# Stress in an embedded line of elliptical section

## Question (thirty marks)

A long, flat SiGe wire is buried in Si. Its axis is $z$, and its section is the ellipse

$$\frac{x^2}{a^2}+\frac{y^2}{b^2}<1 .$$

Released from the Si, the wire would take on the linear strain $e$, equal in all directions, relative to the Si. This strain is the misfit, and $e>0$ means that the free wire is larger than its cavity.

- **(a)** Find the stress in the wire by matching fields at the interface. (ten marks)
- **(b)** Find it again by adding up the stresses of plane layers. (ten marks)
- **(c)** State what each route assumes. (four marks)
- **(d)** Evaluate the stress for a model wire with semi-axes $a=$ 40 nm and $b=$ 5 nm. (six marks)

**Model and conventions.** Wire and matrix are linear elastic and isotropic, with the same Young's modulus $E>0$ and Poisson ratio $\nu$, where $0\le\nu<1/2$. The matrix is infinite, the interface is coherent, and strains are small. The displacement $\mathbf u$ is measured from the unstrained matrix. It has $u_z=0$, does not depend on $z$, and vanishes far from the wire. Tensile stress is positive. With total strain $\varepsilon_{ij}$, Hooke's law in the wire is

$$\sigma_{ij}=\lambda(\varepsilon_{kk}-3e)\,\delta_{ij}+2\mu(\varepsilon_{ij}-e\,\delta_{ij}),$$

$$\lambda=\frac{E\nu}{(1+\nu)(1-2\nu)},\qquad \mu=\frac{E}{2(1+\nu)} .$$

In the matrix the same law holds with $e=0$.

**Answer.** The stress in the wire is uniform, its shear components vanish, and

$$\boxed{\;\sigma_{xx}=-S\,\frac{a}{a+b},\qquad \sigma_{yy}=-S\,\frac{b}{a+b},\qquad \sigma_{zz}=-S,\qquad S=\frac{E\,e}{1-\nu}\;}$$

**Uniqueness.** Let $\mathbf d$ be the difference of two solutions. The misfit cancels in it, so $\mathbf d$ obeys

$$\mu\nabla^2\mathbf d+(\lambda+\mu)\nabla(\nabla\cdot\mathbf d)=0$$

on the whole plane. The divergence of this equation gives $\nabla^2(\nabla\cdot\mathbf d)=0$, and its Laplacian then gives $\nabla^2\nabla^2\mathbf d=0$. By Liouville's theorem a bounded biharmonic function on the plane is constant. Since $\mathbf d$ vanishes at infinity, $\mathbf d=0$. A field that meets all the conditions is therefore the solution, however it was found.

## Solution (a): matching at the interface

**Step 1. Trial fields.** Inside the wire take

$$u_x=Ax,\qquad u_y=By .$$

The strain is uniform, so the stress is uniform and in equilibrium. In the matrix take a displacement with neither divergence nor curl:

$$\partial_xu_x+\partial_yu_y=0,\qquad \partial_xu_y-\partial_yu_x=0 .$$

Then $\nabla^2\mathbf u=0$ and $\nabla\cdot\mathbf u=0$, so the matrix is in equilibrium too. These two conditions are the Cauchy–Riemann equations for

$$w=u_x-iu_y$$

as a function of $s=x+iy$. Hence $w$ is analytic outside the ellipse.

**Step 2. Continuity of displacement.** Map the exterior of the unit circle to the exterior of the ellipse by

$$s=\frac{a+b}{2}\,\zeta+\frac{a-b}{2}\,\frac1\zeta ,\qquad |\zeta|>1 .$$

On $\zeta=e^{i\eta}$ this gives $x=a\cos\eta$ and $y=b\sin\eta$, which is the interface. The map is one-to-one, because two different points $\zeta_1,\zeta_2$ with the same image would need $\zeta_1\zeta_2=(a-b)/(a+b)$, whose modulus is below 1.

The inner displacement on the interface is

$$w=Aa\cos\eta-iBb\sin\eta=\frac{Aa+Bb}{2}\,e^{-i\eta}+\frac{Aa-Bb}{2}\,e^{i\eta}.$$

A function that is analytic for $|\zeta|>1$ and vanishes at infinity contains negative powers of $\zeta$ alone. The term in $e^{i\eta}$ must therefore vanish:

$$Aa=Bb,\qquad w=\frac{Aa}{\zeta}\quad\text{in the matrix.}\tag{1}$$

**Step 3. Continuity of traction.** Let $\mathbf n$ be the outward unit normal of the interface. The displacement is continuous, so its derivatives along the interface are continuous as well. The jump of its gradient, outside minus inside, thus has the form $g_in_j$. Both gradients are symmetric, because neither field has curl. Hence $g_in_j=g_jn_i$, and $\mathbf g$ is parallel to $\mathbf n$. The trace of the gradient is $A+B$ inside and zero outside, which fixes the size of the jump:

$$\varepsilon^{\rm out}_{ij}=\varepsilon^{\rm in}_{ij}-(A+B)\,n_in_j .\tag{2}$$

The tractions on the two sides are

$$\sigma^{\rm out}_{ij}n_j=2\mu\,\varepsilon^{\rm in}_{ij}n_j-2\mu(A+B)\,n_i,$$

$$\sigma^{\rm in}_{ij}n_j=2\mu\,\varepsilon^{\rm in}_{ij}n_j+\left[\lambda(A+B-3e)-2\mu e\right]n_i .$$

They agree at every point of the interface if

$$\lambda(A+B-3e)-2\mu e=-2\mu(A+B).\tag{3}$$

Solving for the sum gives

$$A+B=\frac{3\lambda+2\mu}{\lambda+2\mu}\,e=\frac{1+\nu}{1-\nu}\,e .$$

Together with (1) this yields

$$A=\frac{1+\nu}{1-\nu}\,\frac{b}{a+b}\,e,\qquad B=\frac{1+\nu}{1-\nu}\,\frac{a}{a+b}\,e .$$

All conditions are now met, so by uniqueness this is the solution.

**Step 4. Stress.** Since $\varepsilon_{zz}=0$, the left side of (3) is $\sigma_{zz}$. Therefore

$$\sigma_{zz}=-2\mu(A+B)=-\frac{E}{1+\nu}\,\frac{1+\nu}{1-\nu}\,e=-S .$$

The in-plane components differ from $\sigma_{zz}$ by $2\mu$ times the total strain:

$$\sigma_{xx}=\sigma_{zz}+2\mu A=-2\mu B=-S\,\frac{a}{a+b},$$

$$\sigma_{yy}=\sigma_{zz}+2\mu B=-2\mu A=-S\,\frac{b}{a+b}.$$

The shear strains vanish inside, and so do the shear stresses. This is the boxed result.

## Solution (b): superposing plane layers

**Step 1. One family of layers.** Let $\mathbf n=(\cos\theta,\sin\theta,0)$ and $p=\mathbf n\cdot\mathbf x$. Suppose that the misfit is $e\,f(p)$ throughout the medium, so that it varies along $\mathbf n$ alone. Take a displacement along $\mathbf n$ that depends on $p$ alone, and let the stress normal to the layers be zero.

The total strain in the plane of the layers is zero, so the elastic strain there is $-ef$ in both directions. With zero normal stress, Hooke's law gives the biaxial stress $-Eef/(1-\nu)$. As a tensor,

$$\sigma_{ij}=-S\,f(p)\,(\delta_{ij}-n_in_j).\tag{4}$$

It is in equilibrium for any profile $f$, since $(\delta_{ij}-n_in_j)n_j=0$. The total strain along $\mathbf n$ is the misfit plus the Poisson expansion:

$$\varepsilon_{nn}=ef+\frac{2\nu}{1-\nu}\,ef=\frac{1+\nu}{1-\nu}\,ef .$$

**Step 2. Building the ellipse from layers.** The half-width of the ellipse along $\mathbf n$ is

$$h(\theta)=\sqrt{a^2\cos^2\theta+b^2\sin^2\theta}.$$

For each direction choose the profile

$$f_\theta(p)=\frac{ab}{\pi h^2}\,G\!\left(\frac ph\right),\qquad
G(t)=\begin{cases}1,&|t|<1\\[2pt] 1-\dfrac{|t|}{\sqrt{t^2-1}},&|t|>1 .\end{cases}$$

The claim is that $\int_0^\pi f_\theta(\mathbf n\cdot\mathbf x)\,d\theta$ equals 1 inside the ellipse and 0 outside.

To prove it, define $\psi$ by $a\cos\theta=h\cos\psi$ and $b\sin\theta=h\sin\psi$. Then $\tan\psi=(b/a)\tan\theta$, which gives

$$d\psi=\frac{ab}{h^2}\,d\theta ,$$

and $\psi$ runs from 0 to $\pi$. Write $x=a\rho\cos\beta$ and $y=b\rho\sin\beta$, so that $\rho<1$ inside and $\rho>1$ outside. Then $p/h=\rho\cos(\psi-\beta)$. Since $G$ is even, the integrand has period $\pi$ in $\psi$, and $\beta$ drops out:

$$\int_0^\pi f_\theta\,d\theta=\frac1\pi\int_{-\pi/2}^{\pi/2}G(\rho\cos\psi)\,d\psi .$$

*Inside*, $|\rho\cos\psi|<1$ for every $\psi$, so $G=1$ and the integral is 1.

*Outside*, the integral is $1-J/\pi$ with

$$J=2\int_0^{\arccos(1/\rho)}\frac{\rho\cos\psi\,d\psi}{\sqrt{(\rho^2-1)-\rho^2\sin^2\psi}} .$$

The substitution $\rho\sin\psi=\sqrt{\rho^2-1}\,\sin\chi$ turns the integrand into 1 and the upper limit into $\chi=\pi/2$. Hence $J=\pi$, and the integral is 0.

The layers together therefore carry the misfit $e$ in the wire and none in the matrix.

**Step 3. Condition at infinity.** Integrating the normal strain of one family over $p$ gives its displacement along $\mathbf n$:

$$U_\theta=\frac{1+\nu}{1-\nu}\,e\,\frac{ab}{\pi h}\,H\!\left(\frac ph\right),\qquad
H(t)=\begin{cases}t,&|t|\le1\\[2pt] t-\dfrac{t}{|t|}\sqrt{t^2-1},&|t|\ge1 .\end{cases}$$

$H$ is continuous, $|H|\le1$, and for $|t|\ge1$ one has $|H|=1/(|t|+\sqrt{t^2-1})$, which tends to zero as $|t|$ grows. As $|\mathbf x|$ grows, the range of $\theta$ in which $|p/h|$ stays below any fixed bound shrinks to nothing. The total displacement $\int_0^\pi\mathbf n\,U_\theta\,d\theta$ thus vanishes at infinity. By linearity the sum of the layer fields is in equilibrium, and by uniqueness it is the solution.

**Step 4. Stress in the wire.** At a point inside the ellipse $|p|<h$ for every $\theta$, so each family contributes with $G=1$, whatever the position of the point. The stress is therefore uniform. Adding (4) over all directions gives

$$\sigma_{ij}=-S\,(\delta_{ij}-M_{ij}),\qquad M_{ij}=\int_0^\pi\frac{ab}{\pi h^2}\,n_in_j\,d\theta .$$

Since $n_z=0$, the components $M_{iz}$ vanish and $\sigma_{zz}=-S$. The reflection $\theta\to\pi-\theta$ gives $M_{xy}=0$. The two remaining components follow from two sums. The total weight is 1, and $a^2\cos^2\theta+b^2\sin^2\theta=h^2$ cancels the denominator:

$$M_{xx}+M_{yy}=1,\qquad a^2M_{xx}+b^2M_{yy}=\int_0^\pi\frac{ab}{\pi}\,d\theta=ab .$$

For $a\ne b$ the solution is

$$M_{xx}=\frac{ab-b^2}{a^2-b^2}=\frac{b}{a+b},\qquad M_{yy}=\frac{a}{a+b}.$$

For $a=b$ symmetry gives $M_{xx}=M_{yy}=1/2$, in agreement with the same formulas. Hence

$$\sigma_{xx}=-S(1-M_{xx})=-S\,\frac{a}{a+b},\qquad \sigma_{yy}=-S(1-M_{yy})=-S\,\frac{b}{a+b},$$

which is again the boxed result.

## Solution (c): what each route assumes

**Both routes** use small strains, isotropic linear elasticity, equal moduli in wire and matrix, a misfit that is uniform and equal in all directions, a coherent interface, an infinite matrix, $u_z=0$, and a displacement that vanishes at infinity. Both rely on the uniqueness argument.

**Route (a)** starts from a linear displacement in the wire and a matrix displacement without divergence or curl. These forms are trial assumptions, justified once displacement and traction match along the whole interface. The elliptical shape enters through the conformal map. Equal moduli enter in Step 3, where the terms $2\mu\,\varepsilon^{\rm in}_{ij}n_j$ on the two sides cancel.

**Route (b)** assumes no form for the field in the wire; uniformity comes out in Step 4. It rests on superposition, for which every layer family must see the same homogeneous medium. Equal moduli enter there. Isotropy enters in (4), where the factor $S$ is the same for every direction $\mathbf n$. The elliptical shape enters through $h(\theta)$ and the profile $f_\theta$. No condition is imposed at the interface, since each family is in equilibrium everywhere.

## Solution (d): numbers for a flat wire

**Moduli.** The cubic elastic constants of Si are $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa (compiled values, Oses 2018). The isotropic model medium is given their Voigt averages, with bulk modulus $\kappa$ and shear modulus $\mu$:

$$\kappa=\frac{C_{11}+2C_{12}}{3},\qquad \mu=\frac{C_{11}-C_{12}+3C_{44}}{5},$$

$$E=\frac{9\kappa\mu}{3\kappa+\mu},\qquad \nu=\frac{3\kappa-2\mu}{2(3\kappa+\mu)} .$$

This gives $E=$ 166 GPa and $\nu=$ 0.218. The wire is assigned the same moduli, and its misfit is assumed to be $e=$ 1 %. The stress scale is then $S=$ 2.12 GPa. The stresses below belong to this model.

| Stress in the wire | Formula | Value (GPa) |
|---|---|---|
| across the width, $\sigma_{xx}$ | $-Sa/(a+b)$ | −1.88 |
| across the thickness, $\sigma_{yy}$ | $-Sb/(a+b)$ | −0.235 |
| along the wire, $\sigma_{zz}$ | $-S$ | −2.12 |

**Elastic strain across the thickness.** The total strain in this direction is $B=$ 1.38 %. It exceeds the misfit, so the elastic strain $B-e=$ 0.384 % is an extension although $\sigma_{yy}$ is compressive. The Poisson expansion caused by the two larger compressions outweighs the direct effect of $\sigma_{yy}$.

**Stress in the matrix at the narrow ends.** At $(\pm a,0)$ the normal lies along $x$, and (2) leaves $\varepsilon_{yy}=B$ in the matrix. The matrix strain has zero trace, so

$$\sigma^{\rm out}_{yy}=2\mu B=S\,\frac{a}{a+b},$$

a tension of 1.88 GPa. It equals $|\sigma_{xx}|$ in the wire.

**Checks on the formula.** The in-plane stresses obey $\sigma_{xx}+\sigma_{yy}=-S$ for every ratio $a/b$. For a round wire each of them is $-S/2$. For $b/a\to0$ they tend to $-S$ and $0$, which is the stress (4) of a plane layer with its normal along $y$ and $f=1$.

Across the width the compression falls as the section becomes rounder, while across the thickness it grows by the same amount and along the wire it stays constant. The plot shows the three stresses in units of $S$ against $b/a$, from the plane layer at 0 to the round wire at 1, where the two in-plane curves meet. The vertical line marks the model wire, with $b/a=$ 0.125.

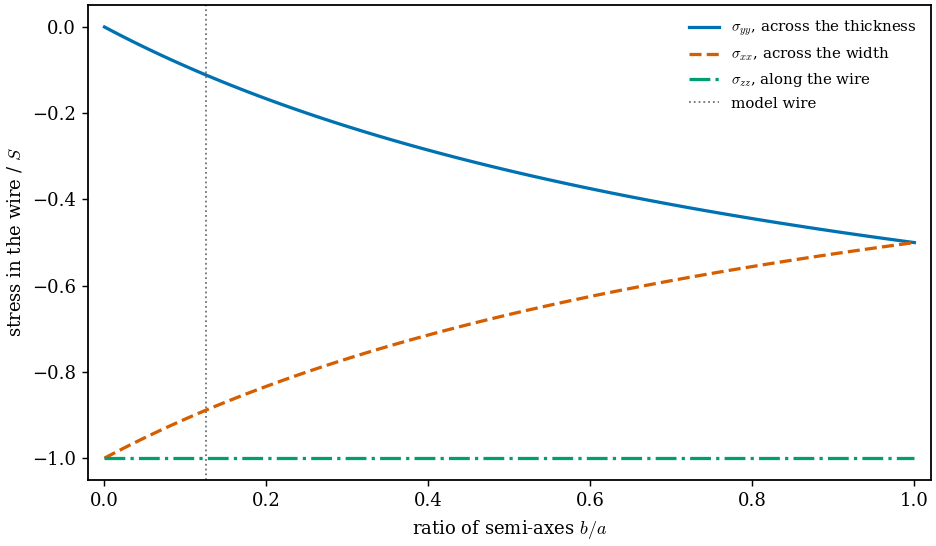

